\section*{Impact-ionisation threshold in a frozen-out semiconductor}

\subsection*{Premises and conventions}

A p-type semiconductor at lattice temperature $T$ contains acceptors of density $N_A$ and compensating donors of density $N_D$, with $0<N_D<N_A$. Units are SI, $q>0$ is the elementary charge, $F\ge 0$ is the magnitude of the electric field and $p$ is the density of free holes. The net doping and the compensation ratio are
\begin{equation}
N=N_A-N_D ,\qquad K=\frac{N_D}{N_A},\qquad 0<K<1 .
\end{equation}

\begin{itemize}
\item[P1.] The sample is uniform and neutral, and the field is uniform. Densities are continuous variables that do not depend on position.
\item[P2.] Each donor has given its electron to an acceptor and stays ionised. There are no free electrons and no band-to-band processes.
\item[P3.] An acceptor is either neutral (density $N_A^0$), holding one hole with binding energy $E_A$, or negative (density $N_A^-$). Excited states are not resolved. Bound holes carry no current.
\item[P4.] Three processes change $p$. Per unit volume and time, thermal emission frees $GN_A^0$ holes, impact ionisation by a single free hole frees $ApN_A^0$ holes, and capture by negative acceptors removes $BpN_A^-$ holes. $G$ is a rate; $A$ and $B$ are volumes per unit time.
\item[P5.] The energy distribution of the holes follows the field without delay. The coefficients $A(F)$ and $B(F)$ are positive smooth functions of $F$, independent of $p$, $N_A$ and $N_D$.
\item[P6.] The ratio $r(F)=A/B$ has $dr/dF>0$ for $F>0$ and grows without bound as $F\to\infty$.
\end{itemize}

Freeze-out is taken to mean the limit $G\to0$. The effect of a finite $G$ is bounded below, and P6 is proved for an explicit model of $A$ and $B$.

\subsection*{Rate equation}

By P1 and P2 the positive charges, holes and donors, balance the negative acceptors. By P3 the remaining acceptors are neutral:
\begin{equation}
N_A^-=N_D+p ,\qquad N_A^0=N_A-N_A^-=N-p .
\label{eq:neutral}
\end{equation}
Neither $p$ nor $N_A^0$ can be negative, so $0\le p\le N$. At $p=0$ there are still $N_D$ negative acceptors: compensation supplies capture centres even when no hole is free.

Add the three rates of P4 and insert \eqref{eq:neutral}:
\begin{equation}
\frac{dp}{dt}=G(N-p)+Ap(N-p)-Bp(N_D+p).
\label{eq:rate}
\end{equation}
The right side equals $GN\ge0$ at $p=0$ and $-BNN_A<0$ at $p=N$. A solution that starts in the interval $0\le p\le N$ therefore stays in it.

Collect powers of $p$:
\begin{equation}
\frac{dp}{dt}=GN+(\lambda-G)\,p-Sp^2 ,
\label{eq:poly}
\end{equation}
where
\begin{equation}
\lambda=AN-BN_D ,\qquad S=A+B>0 .
\label{eq:lambda}
\end{equation}
One hole in the otherwise frozen sample makes new holes at the rate $AN$ and is captured at the rate $BN_D$; $\lambda$ is the difference. The quadratic term has two parts, because each freed hole removes one target for ionisation ($A$) and adds one capture centre ($B$).

\subsection*{Steady states and their stability}

Set $G=0$. Then
\begin{equation}
\frac{dp}{dt}=p\,(\lambda-Sp),
\label{eq:logistic}
\end{equation}
and the steady states are $p=0$ and $p=p_*\equiv\lambda/S$. The second lies in the allowed interval when $\lambda\ge0$; it is below $N$ because $\lambda<AN<SN$.

The derivative of the right side of \eqref{eq:logistic} with respect to $p$ is $\lambda-2Sp$. It equals $\lambda$ at $p=0$ and $-\lambda$ at $p=p_*$. A small departure from $p=0$ thus varies as $e^{\lambda t}$, and a small departure from $p_*$ as $e^{-\lambda t}$. The two states cross and exchange stability at $\lambda=0$.

To follow departures of any size, hold the field fixed, take $p(0)=p_0>0$ and put $u=1/p$. Dividing \eqref{eq:logistic} by $-p^2$ gives a linear equation,
\begin{equation}
\frac{du}{dt}=-\lambda u+S .
\end{equation}
For $\lambda\ne0$ its solution is
\begin{equation}
\frac{1}{p(t)}=\frac{e^{-\lambda t}}{p_0}+\frac{S}{\lambda}\left(1-e^{-\lambda t}\right),
\label{eq:solution}
\end{equation}
and for $\lambda=0$ it is $1/p=1/p_0+St$. There are three cases.

\begin{itemize}
\item $\lambda<0$. Both terms of \eqref{eq:solution} are positive and grow without bound. Hence $p\to0$, at late times as $e^{-|\lambda|t}$.
\item $\lambda=0$. Here $p=p_0/(1+Sp_0t)$, which tends to zero as $1/t$.
\item $\lambda>0$. The exponentials die out and $p\to\lambda/S$, whatever the positive seed $p_0$.
\end{itemize}

The state reached from any positive seed is therefore
\begin{equation}
p_s=
\begin{cases}
0, & A(N_A-N_D)\le BN_D ,\\[6pt]
\dfrac{A(N_A-N_D)-BN_D}{A+B}, & A(N_A-N_D)> BN_D .
\end{cases}
\label{eq:result}
\end{equation}
The threshold of impact-ionisation breakdown is
\begin{equation}
A\,(N_A-N_D)=B\,N_D .
\label{eq:threshold}
\end{equation}
The density $p_s$ is continuous there. Each field has one attracting state, so under P1--P5 the steady density shows no hysteresis. For an n-type sample the same steps hold with electrons of density $n$ in place of holes and with $N_A$ and $N_D$ exchanged: $n=0$ up to $A(N_D-N_A)=BN_A$, and $n=[A(N_D-N_A)-BN_A]/(A+B)$ above it.

Above threshold a seed $p_0<p_*/2$ needs a finite time to grow to $p_*/2$. Put $1/p=2S/\lambda$ in \eqref{eq:solution}. This gives $(1/p_0-S/\lambda)e^{-\lambda t}=S/\lambda$, so the delay is
\begin{equation}
t_{1/2}=\frac{1}{\lambda}\ln\left(\frac{p_*}{p_0}-1\right).
\label{eq:delay}
\end{equation}

\subsection*{Bound on the effect of thermal emission}

Let $G>0$. The right side of \eqref{eq:poly} is a downward parabola in $p$, positive at $p=0$ and negative at $p=N$. It has one positive root, which lies below $N$ and attracts all solutions in the allowed interval:
\begin{equation}
p_G=\frac{\lambda-G+\sqrt{(\lambda-G)^2+4SGN}}{2S}.
\label{eq:pG}
\end{equation}
As $G\to0$ this tends to $(\lambda+|\lambda|)/(2S)$, which is \eqref{eq:result}. Thermal emission supplies the seed and selects the stable branch.

For a bound on the difference $d=p_G-p_s$, write the steady-state condition as
\begin{equation}
p_G\,(Sp_G-\lambda)=G\,(N-p_G).
\label{eq:balanceG}
\end{equation}
The right side lies between $0$ and $GN$. If $\lambda\le0$, then $d=p_G>0$ and the left side is $Sd^2+|\lambda|d\ge Sd^2$. If $\lambda>0$, the left side is $Sp_Gd$; it is positive, so $d>0$, and it exceeds $Sd^2$ because $p_G>d$. In both cases
\begin{equation}
0<p_G-p_s<\sqrt{\frac{GN}{S}} .
\label{eq:bound}
\end{equation}

At zero field $G$ follows from detailed balance. Take a non-degenerate, isotropic, parabolic valence band of mass $m$, and let $g$ be the degeneracy of the neutral acceptor. The law of mass action reads
\begin{equation}
\frac{pN_A^-}{N_A^0}=\frac{N_v}{g}\,e^{-E_A/k_BT},\qquad
N_v=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
In equilibrium thermal emission balances its inverse process, capture: $GN_A^0=B(0)\,pN_A^-$. Hence
\begin{equation}
G=B(0)\,\frac{N_v}{g}\,e^{-E_A/k_BT}.
\label{eq:G}
\end{equation}
We take $G$ to keep this value in the field. The bound \eqref{eq:bound} then carries the factor $e^{-E_A/2k_BT}$.

\subsection*{Threshold field and compensation}

Divide \eqref{eq:threshold} by $BN$ and use $N_D/N=K/(1-K)$. The threshold field $F_c$ obeys
\begin{equation}
r(F_c)=\frac{K}{1-K}.
\label{eq:rc}
\end{equation}
By P6 this equation has one positive root when $r(0)<K/(1-K)$. In the opposite case $\lambda>0$ at every positive field, and there is no threshold. From here on we assume $r(0)<K/(1-K)$. The densities enter \eqref{eq:rc} through their ratio, so multiplying $N_A$ and $N_D$ by a common factor leaves $F_c$ unchanged.

Define the logarithmic slope
\begin{equation}
\gamma(F)=\frac{d\ln r}{d\ln F}>0,\qquad \gamma_c=\gamma(F_c).
\end{equation}
The logarithm of \eqref{eq:rc} is $\ln r(F_c)=\ln K-\ln(1-K)$. Its differential is $\gamma_c\,d\ln F_c=d\ln K/(1-K)$, that is
\begin{equation}
\frac{d\ln F_c}{d\ln K}=\frac{1}{(1-K)\,\gamma_c}>0 .
\label{eq:slope}
\end{equation}
Compensation raises the breakdown field. At fixed $N_A$, each added donor creates one capture centre and removes one neutral acceptor, and both changes lower $\lambda$.

\subsection*{Density and current above threshold}

Since $\lambda=AN_A-(A+B)N_D$, the upper branch of \eqref{eq:result} can be written
\begin{equation}
p_*=N_A\left(\frac{r}{1+r}-K\right).
\label{eq:pstar}
\end{equation}
The ionised fraction of the acceptors, $(N_D+p_*)/N_A=r/(1+r)$, is thus fixed by the field. Holes appear once this fraction exceeds the fraction $K$ that the donors have already ionised. By P6, $p_*$ rises with $F$ and tends to $N$ as $F\to\infty$.

Expand about $F_c$. The derivative of $r/(1+r)$ with respect to $\ln F$ is $\gamma r/(1+r)^2$, which at threshold equals $\gamma_cK(1-K)$ by \eqref{eq:rc}. Also $S=B(1+r)$, which at threshold equals $B(F_c)/(1-K)$. To first order in $F-F_c$, therefore,
\begin{equation}
p_*=N_D(1-K)\,\gamma_c\,\frac{F-F_c}{F_c},\qquad
\lambda=B(F_c)\,N_D\,\gamma_c\,\frac{F-F_c}{F_c}.
\label{eq:linear}
\end{equation}
The density rises linearly from the threshold, and the relaxation time $1/|\lambda|$ diverges as $1/|F-F_c|$ on both sides.

Let the holes drift with a constant mobility $\mu$. The steady current density is
\begin{equation}
J=q\mu\,p_s\,F .
\label{eq:J}
\end{equation}
It vanishes up to $F_c$ and then rises strictly and without bound. An imposed current density $J>0$ therefore selects one field, which tends to $F_c$ as $J\to0$. Inserting \eqref{eq:linear} in \eqref{eq:J} gives, to first order,
\begin{equation}
F=F_c+\frac{J}{\sigma_d},\qquad \sigma_d=q\mu N_D(1-K)\,\gamma_c ,
\label{eq:clamp}
\end{equation}
where $\sigma_d$ is the differential conductivity just above threshold.

\subsection*{A model for the two coefficients}

Four further premises fix $A(F)$ and $B(F)$.

\begin{itemize}
\item[M1.] The holes have kinetic energy $\varepsilon=mv^2/2$ and a Maxwell distribution at a temperature $T_h$. Write $\theta=k_BT_h$. The drift is left out of averages over energy.
\item[M2.] Each hole gains the power $q\mu F^2$ from the field and loses its excess energy to the lattice with a constant relaxation time $\tau_E$. Energy exchanged in ionisation and capture is left out of this balance.
\item[M3.] The cross-section for impact ionisation is zero for $\varepsilon<E_A$ and equals a constant $s_0$ for $\varepsilon\ge E_A$.
\item[M4.] The product of capture cross-section and speed is $b_0e^{-\varepsilon/\varepsilon_c}$, with positive constants $b_0$ and $\varepsilon_c$.
\end{itemize}

With $y=\varepsilon/\theta$, the normalised distribution of M1 is
\begin{equation}
f(y)\,dy=\frac{2}{\sqrt\pi}\,\sqrt y\,e^{-y}\,dy ,
\end{equation}
and the mean energy is $3\theta/2$. The balance M2 is then $q\mu F^2=\tfrac32(\theta-k_BT)/\tau_E$, or
\begin{equation}
\theta=k_BT+\tfrac23\,q\mu\tau_EF^2 .
\label{eq:theta}
\end{equation}

The impact coefficient is the average of cross-section times speed. Put $v=\sqrt{2\theta y/m}$ and $x=E_A/\theta$. By M3,
\begin{equation}
A=s_0\sqrt{\frac{2\theta}{m}}\;\frac{2}{\sqrt\pi}\int_x^\infty y\,e^{-y}\,dy
=s_0\sqrt{\frac{8\theta}{\pi m}}\;(1+x)\,e^{-x},
\label{eq:A}
\end{equation}
where the integral is done by parts. By M4 the capture coefficient is
\begin{equation}
B=b_0\,\frac{2}{\sqrt\pi}\int_0^\infty\sqrt y\;e^{-y(1+\theta/\varepsilon_c)}\,dy
=b_0\left(1+\frac{\theta}{\varepsilon_c}\right)^{-3/2},
\label{eq:B}
\end{equation}
where rescaling $y$ by $1+\theta/\varepsilon_c$ reduces the integral to the normalisation of $f$.

Now check P6. Since $dx/d\ln\theta=-x$, equations \eqref{eq:A} and \eqref{eq:B} give
\begin{equation}
\frac{d\ln A}{d\ln\theta}=\frac12+\frac{x^2}{1+x},\qquad
\frac{d\ln B}{d\ln\theta}=-\frac32\,\frac{\theta}{\theta+\varepsilon_c}.
\end{equation}
Heating raises $A$ and lowers $B$. From \eqref{eq:theta}, $d\ln\theta/d\ln F=2(1-k_BT/\theta)$. By the chain rule,
\begin{equation}
\gamma=2\left(1-\frac{k_BT}{\theta}\right)
\left[\frac12+\frac{x^2}{1+x}+\frac32\,\frac{\theta}{\theta+\varepsilon_c}\right].
\label{eq:gamma}
\end{equation}
This is positive for $F>0$. As $F\to\infty$, $A$ grows as $\theta^{1/2}$ and $B$ falls as $\theta^{-3/2}$, so $r$ grows as $\theta^2$, without bound. The model satisfies P6.

Insert \eqref{eq:A} and \eqref{eq:B} in \eqref{eq:rc}, with $\theta=E_A/x$. The threshold value $x_c$ is the root of
\begin{equation}
C\,\frac{1+x_c}{\sqrt{x_c}}\;e^{-x_c}\left(1+\frac{E_A}{\varepsilon_cx_c}\right)^{3/2}=\frac{K}{1-K},
\qquad C=\frac{s_0}{b_0}\sqrt{\frac{8E_A}{\pi m}} .
\label{eq:xc}
\end{equation}
Solving \eqref{eq:theta} for the field then gives
\begin{equation}
F_c=\sqrt{\frac{3\,(E_A/x_c-k_BT)}{2\,q\mu\tau_E}} .
\label{eq:Fc}
\end{equation}
Equation \eqref{eq:xc} contains neither $\mu$ nor $\tau_E$. Compensation fixes the hole temperature at threshold, and the field needed to reach that temperature scales as $(\mu\tau_E)^{-1/2}$.

\subsection*{Numerical illustration: boron-doped body of an NMOS transistor}

Treat the neutral Si:B body of an NMOS transistor, outside its depletion layers, as the uniform sample of P1. The conditions are $T=4.2$ K, $N_A=10^{16}\ \mathrm{cm^{-3}}$ and $N_D=10^{15}\ \mathrm{cm^{-3}}$, so that $K=0.10$.

The following are assumed parameters of a model body, and the results are the model's:
\begin{itemize}
\item acceptor: $E_A=45$ meV and $g=4$;
\item band: $m=0.5\,m_e$, with $m_e$ the free-electron mass;
\item transport: $\mu=10^{4}\ \mathrm{cm^2/(V\,s)}$ and $\tau_E=0.1$ ns;
\item capture: $b_0=10^{-6}\ \mathrm{cm^3/s}$ and $\varepsilon_c=1$ meV.
\end{itemize}
For the ionisation cross-section assume $s_0=\pi a^2$, where $a=q^2/(8\pi\epsilon_r\epsilon_0E_A)$ is the Bohr radius of a hydrogenic centre of binding energy $E_A$. The static dielectric constant of silicon is $\epsilon_r=11.7$ (compiled value, Ioffe Institute, for $300$ K), assumed to hold at $T$. Then $a=1.37$ nm, $s_0=5.87 \times 10^{-14}\ \mathrm{cm^2}$ and $C=1.18$.

\paragraph{Zero field.} Here $E_A/k_BT=124$ and $r(0)=2.1 \times 10^{-53}$. This is below $K/(1-K)$ for every compensation used here, so a threshold exists. Equation \eqref{eq:G} gives $G=2.3 \times 10^{-45}\ \mathrm{s^{-1}}$.

\paragraph{Threshold.} The root of \eqref{eq:xc} is $x_c=6.54$, which corresponds to $T_h=79.8$ K. Equation \eqref{eq:Fc} gives
\begin{equation}
F_c=98.9\ \mathrm{V/cm}.
\end{equation}
At this field $A=5.02 \times 10^{-9}\ \mathrm{cm^3/s}$ and $B=4.52 \times 10^{-8}\ \mathrm{cm^3/s}$, and the two rates per hole are equal: $AN=BN_D=4.52 \times 10^{7}\ \mathrm{s^{-1}}$. The power per hole spent on ionisation, $E_AAN$, which M2 leaves out, is $2.1$ per cent of $q\mu F_c^2$. By \eqref{eq:bound}, thermal emission adds less than $2.0 \times 10^{-11}\ \mathrm{cm^{-3}}$ to the hole density at threshold.

\paragraph{Dependence on compensation.} With the other parameters fixed, \eqref{eq:xc}, \eqref{eq:Fc} and \eqref{eq:gamma} give:
\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $x_c$ & $T_h$ (K) & $F_c$ (V/cm) & $\gamma_c$\\
\hline
$0.001$ & $10.8$ & $48.3$ & $75.5$ & $21.2$\\
$0.01$ & $8.68$ & $60.1$ & $85.0$ & $17.8$\\
$0.1$ & $6.54$ & $79.8$ & $98.9$ & $14.2$\\
$0.5$ & $4.67$ & $112$ & $118$ & $11.0$\\
\hline
\end{tabular}
\end{center}
From the first row to the last, $K$ grows by a factor of $500$ and $F_c$ by a factor of $1.56$. For the body considered, \eqref{eq:slope} gives $d\ln F_c/d\ln K=0.0784$: the steep rise of $r$ with field makes the dependence on compensation much weaker than proportional.

The field $F$ is swept through threshold in the figure, which shows the steady density \eqref{eq:result} as $p_s/N_A$ for $K=0.01$, $0.1$ and $0.5$, at $T=4.2$ K and with the other model parameters fixed. Each curve is zero up to its own threshold, at $85.0$, $98.9$ and $118$ V/cm respectively, and then rises without a jump towards $1-K$. By \eqref{eq:pstar} the rising branches are one curve, $r/(1+r)$, shifted down by $K$, so stronger compensation both moves the onset to a higher field and lowers the density reached.

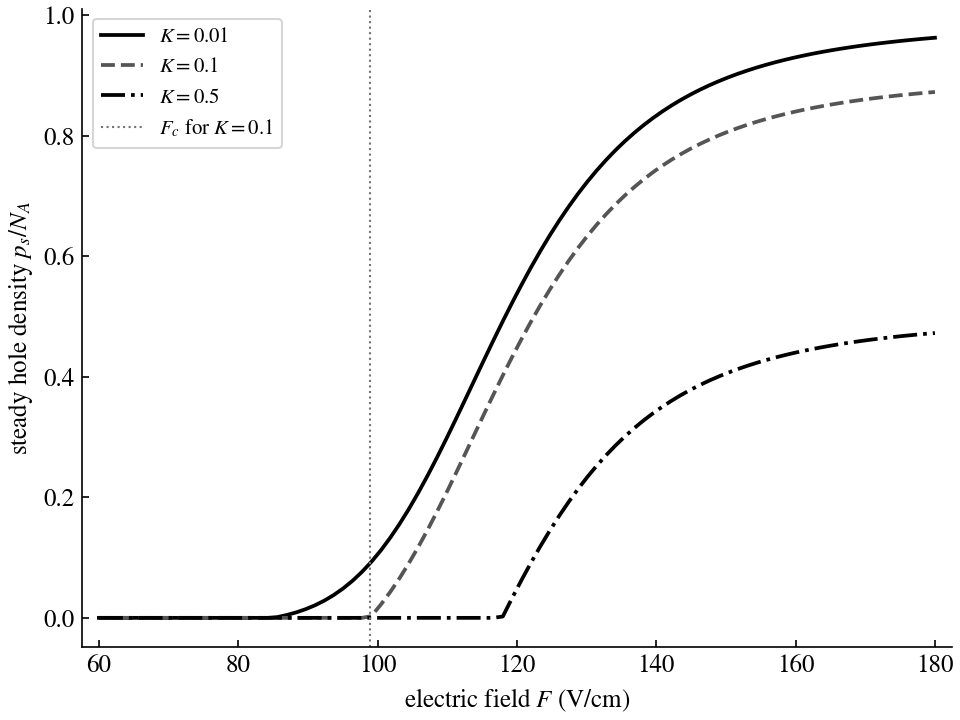

\paragraph{Imposed body current.} Let a hole current of density $J=10\ \mathrm{A/cm^2}$ flow through the body with $K=0.10$. The differential conductivity is $\sigma_d=20.4\ \mathrm{S/cm}$, and the first-order result \eqref{eq:clamp} is $F-F_c=0.489$ V/cm. Solving \eqref{eq:J} with the full density \eqref{eq:pstar} gives $F-F_c=0.477$ V/cm and $p_*=6.28 \times 10^{13}\ \mathrm{cm^{-3}}$. The body carries this current at a field $0.48$ per cent above threshold, with $0.70$ per cent of its $N$ available holes per unit volume set free. If that field is held fixed, the relaxation time is $1/\lambda=319$ ns, and by \eqref{eq:delay} an assumed seed $p_0=10^{8}\ \mathrm{cm^{-3}}$ grows to half the steady density in $t_{1/2}=4.3 \times 10^{-6}$ s.